Real and intrinsic solvation energies: a two-region model of a proton in solution

1. What is to be shown

An ion that enters a liquid from vacuum crosses the surface. If the surface carries a layer of oriented dipoles, the crossing involves electrical work, positive or negative according to the ion's charge. The real solvation free energy α includes this work, and the intrinsic one, W, leaves it out. This guide builds a model in which both can be written down, and follows the difference into the absolute electrode potential.

Cover the text below each "Predict" until you have an answer.

The setting is a model acid bath for plating a metal line. It contains protons H⁺, metal ions M²⁺ and anions X⁻. All parameters called assumed belong to this model, and so do the results that rest on them.

Conventions used throughout:
– The temperature is T = 298.15 K.
– ψ is the outer potential, in vacuum just outside the liquid surface. The liquid carries no net charge, and ψ is set to zero.
– φ is the inner potential, in the interior of the liquid. The surface potential is χ = φ − ψ.
– z is the charge number with its sign, F the Faraday constant, R the gas constant.
– Solvation runs from an ideal gas at 1 M to an ideal solution at 1 M, unless another gas state is named.
– Electrode reactions are written as reductions, with ΔG_red = −nFE for n electrons.

2. The surface layer

Let N dipoles per unit area each have a component p along the inward normal, with the positive end towards the liquid.

Predict: is χ positive or negative?

The positive ends lie on the inner side, so the potential rises on the way in. For the size, let x point into the liquid and let P(x) be the dipole moment per volume. The layer is planar and holds no free charge, so its charge density is −dP/dx. Gauss's law then gives the field −P/ε₀. The potential rise is the integral of P/ε₀ through the layer, and the integral of P is Np:

χ = Np/ε₀

The thickness and the profile of the layer have dropped out. With an assumed N = 8.5 per nm² and an assumed p = 0.05 debye,

χ = 0.160 V.

3. One ion, two regions

Place one ion in a closed box. The box has a gas region of volume V_g and a liquid region of volume V_s, and the thin surface layer is given no volume of its own. In the gas the ion has energy zero. In the liquid it has the energy w + zeχ, where w comes from the surrounding solvent without the surface layer, and e is the elementary charge. The layer is rigid: the ion does not change χ. Translation is classical, with the same thermal wavelength Λ in both regions.

The two statistical weights are

q_g = V_g/Λ³
q_s = (V_s/Λ³) exp[−(w + zeχ)/kT]

Predict: which quantities survive in the ratio of the two concentrations?

The probabilities are q_g/(q_g + q_s) and q_s/(q_g + q_s). Dividing each by its volume and taking the ratio gives

c_s/c_g = exp[−(w + zeχ)/kT]

Volumes and wavelength cancel. The standard free energy of transfer between equal concentrations is −RT ln(c_s/c_g). With W = N_A w per mole this is

α = W + zFχ   (1)

This is the closed solution of the model. The surface enters through the charge number and nothing else about the ion.

Take assumed intrinsic values of −1107 kJ/mol for H⁺, −1990 kJ/mol for M²⁺ and −300 kJ/mol for X⁻. The surface work per unit of charge is Fχ = 15.4 kJ/mol. Equation (1) gives

H⁺: α = −1091.6 kJ/mol
M²⁺: α = −1959.1 kJ/mol
X⁻: α = −315.4 kJ/mol

Predict: switching on the layer changes the ratio c_s/c_g of the proton by what factor, and that of the anion?

For the proton the factor is exp(−Fχ/RT) = 0.00197. For the anion it is the inverse, 509. The layer holds cations back and draws anions in; for H⁺ and X⁻ the factors are reciprocal.

4. Neutral salts do not see the surface

Predict: what happens to χ when the α values of a neutral salt are added?

For a salt with ν₊ cations and ν₋ anions the surface terms add up to (ν₊z₊ + ν₋z₋)Fχ. Neutrality makes the bracket zero, so

ν₊α₊ + ν₋α₋ = ν₊W₊ + ν₋W₋

For HX the real sum is −1407.0 kJ/mol and the intrinsic sum is −1407.0 kJ/mol. For MX₂ they are −2590.0 and −2590.0 kJ/mol.

A second consequence concerns what can be learned from the α values themselves. Replace χ by χ + δ and each W by W − zFδ. Equation (1) then returns the same α for every ion. A list of real solvation energies therefore fits any value of χ. To split α into W and zFχ, one needs a statement from outside the list. In the model that statement is the pair N and p.

5. From solvation to an absolute potential

Consider the reduction of a dissolved proton:

H⁺(solution) + e⁻(vacuum) → ½ H₂(gas)

Let J be the free energy of the step ½ H₂ → H⁺(gas, 1 M) + e⁻, with the electron at rest in vacuum at potential zero. Let G_e be the molar free energy assigned to the electron, counted from that resting electron. Going from the dissolved ion to the product undoes solvation, undoes J, and uses up G_e:

ΔG_red = −(J + α + G_e)

Predict: write E_abs for an ion of charge z that is reduced to a neutral product.

With n = z electrons, and with J now the free energy of forming that gaseous ion and z resting electrons from the product,

E_abs = (J + α + zG_e)/(zF)   (2)

The real scale inserts α, the intrinsic scale inserts W. Both must use the same J and the same G_e. Subtracting, with α − W = zFχ, gives

E_abs(real) − E_abs(intrinsic) = χ   (3)

The charge number has cancelled: z elementary charges cross the surface, and the work is shared among z electrons.

For the proton take an assumed J = 1520 kJ/mol and, for now, G_e = 0. Then

E_abs(intrinsic) = 4.28 V
E_abs(real) = 4.44 V

The two numbers describe one electrode in one bath. Their difference is the χ of section 2.

Predict: where would the reference electron have to rest for the real α to produce the intrinsic potential?

In the interior, at potential χ, an electron has the electrical energy −Fχ per mole. Putting G_e = −Fχ and the real α into (2) gives (J + W)/F for the proton, which is the intrinsic value. So the real scale counts from an electron just outside the surface. The intrinsic scale counts from an electron at the inner potential that has no other interaction with the liquid.

6. Differences in one solvent

Add the metal couple M²⁺ + 2e⁻ → M, with an assumed J = 2850 kJ/mol for forming M²⁺(gas, 1 M) and two resting electrons from M.

Predict: will the potential of this couple against the hydrogen couple depend on the scale?

Real scale: 4.617 V − 4.441 V = 0.176 V
Intrinsic scale: 4.457 V − 4.280 V = 0.176 V

Both couples shift by χ, so the difference stays.

The real and intrinsic potentials of the two couples are compared in the figure as χ varies, with J and W held at their assumed values and G_e = 0. The real lines rise in parallel and the intrinsic lines stay level, yet both pairs are 0.176 V apart at every χ. For each couple the two scales agree only at χ = 0.

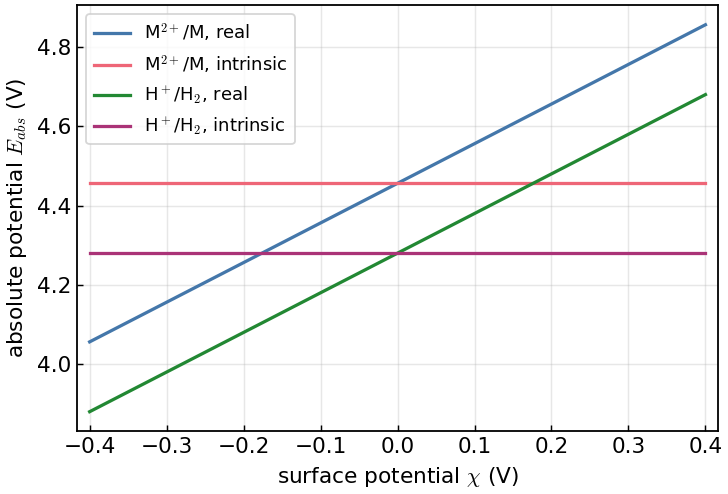

Now move the hydrogen couple to a second model solvent with the same W but with its surface dipoles reversed, so that its surface potential is −χ. The intrinsic potential is the same in both solvents. The real potential changes by −2χ = −0.320 V. For two solvents in general, the real difference equals the intrinsic difference plus χ₂ − χ₁. The cancellation therefore needs a common surface potential, which two couples in the same solvent have.

7. The gas standard state

So far the gas was at 1 M. Suppose a table uses an ideal gas at 1 atm instead.

Predict: does ΔG_solv become more or less negative on changing the gas state from 1 atm to 1 M?

One mole of ideal gas at 1 atm fills 24.47 litres at this temperature. Compressing it to one litre raises its free energy by the integral of V dP, which is RT ln(c°RT/P°) with c° = 1 M and P° = 1 atm. The starting level of solvation has gone up while the dissolved state has not moved. Hence

ΔG_solv(1 M gas) = ΔG_solv(1 atm gas) − RT ln 24.47

and the shift is −7.93 kJ/mol. It has the same value for each ion, whatever its charge, and it applies to α and W alike. It is therefore not a surface term.

Predict: by how much does this change E_abs?

Not at all, provided that J follows. The gaseous ion is the end point of J and the starting point of solvation. Going from 1 atm to 1 M raises J by RT ln 24.47 and lowers α by the same amount, so J + α stays. If a J for 1 atm were combined with an α for 1 M, the proton's potential would be wrong by −0.0821 V.

8. The electron's own convention

It remains to choose G_e. Three entries are compared.

Entry A: the electron is at rest in vacuum, G_e = 0.

Entry B: the electron belongs to an ideal Fermi–Dirac gas at 1 bar, a hypothetical gas without Coulomb interaction. Its thermal wavelength is λ = h/√(2πm_e kT). With two spin states its pressure is

P = (2kT/λ³) F₃⸝₂(η),  η = μ/kT

Here F₃⸝₂(η) is the integral of t^(3/2)/(exp(t − η) + 1) over t from 0 to ∞, divided by Γ(5/2), and μ is counted from an electron at rest. Setting P = 1 bar gives Pλ³/(2kT) = 0.977, and the root is η = 0.136. So G_e = RTη = 0.337 kJ/mol.

Entry C: the same gas, but with the zero moved to its own molar enthalpy at 0 K and 1 bar.

Predict: is that enthalpy zero, as it is for a classical monatomic gas?

No. At 0 K the electrons fill states up to the Fermi energy ε_F. The mean energy is (3/5)ε_F and P/n_e adds (2/5)ε_F, where n_e is the number density, so the enthalpy per electron is ε_F. For large η the function F₃⸝₂(η) approaches η^(5/2)/Γ(7/2). With the pressure fixed this gives

ε_F = kT [Γ(7/2) Pλ³/(2kT)]^(2/5)

in which T cancels, because λ³ varies as T^(−3/2). The value is 3.97 kJ/mol. Then

G(T) − H(0 K) = 0.337 − 3.97 = −3.63 kJ/mol

Entries B and C describe the same gas. They differ in the zero of energy.

By equation (2), a value G_e shifts E_abs by G_e/F. Added to a J that counts from the resting electron, entry B shifts the potential by 3.50 mV and entry C by −0.038 V.

Predict: what happens if J, too, is counted from the zero of entry C?

The resting electron then has the energy −ε_F. The free energy of ionisation, with a resting electron as product, does not depend on the zero, so the ion's assigned free energy rises by ε_F. That rise cancels the −ε_F in entry C, and the potential of entry B returns. The shift of −0.038 V thus arises from combining two zeros, and a table that contains it has to say so.

9. Comparison with the general statement

The model replaced the solvent by one number, w. Now let the solvent have many configurations, and let the energy of an ion in the interior be U + zeχ, with χ the same in each configuration. The factor exp(−zeχ/kT) then comes out of the configurational sum. What remains defines W, and equation (1) follows again. The model is the case in which the sum has a single term.

Equation (3) also extends to couples in which both partners are charged. Let an ion of charge z take up n electrons and become an ion of charge z − n. The surface terms give

[zFχ − (z − n)Fχ]/(nF) = χ

General statement and model agree term by term:
– α = W + zFχ for each ion.
– Sums over neutral salts contain no χ.
– E_abs(real) − E_abs(intrinsic) = χ at equal J and G_e.
– Differences between couples in the same solvent contain no χ.
– The gas standard state shifts α and W equally and leaves E_abs unchanged in a consistent cycle.

10. Check yourself

Two made-up data sheets describe one hydrogen electrode in one solvent. Sheet 1 lists 4.44 V, on the real scale with entry A. Sheet 2 lists 4.28 V, on the intrinsic scale with entry C added to a J that counts from the resting electron. Which χ do they imply?

Predict first: is it the plain difference of the two readings?

Solution. The plain difference is 0.160 V, but the sheets treat the electron differently. Bring sheet 2 to entry A by subtracting G_e/F, which is negative:

E_abs(intrinsic, entry A) = 4.28 − (-0.038) = 4.318 V

Equation (3) now applies:

χ = 4.44 − 4.318 = 0.122 V

The remaining 0.038 V of the plain difference belongs to the electron convention. The same pair of readings would give χ = 0.160 V if both sheets used entry A. The statement of an absolute potential therefore has to include three things: the scale, real or intrinsic; the free energy assigned to the electron; and the zero from which that free energy and J are counted.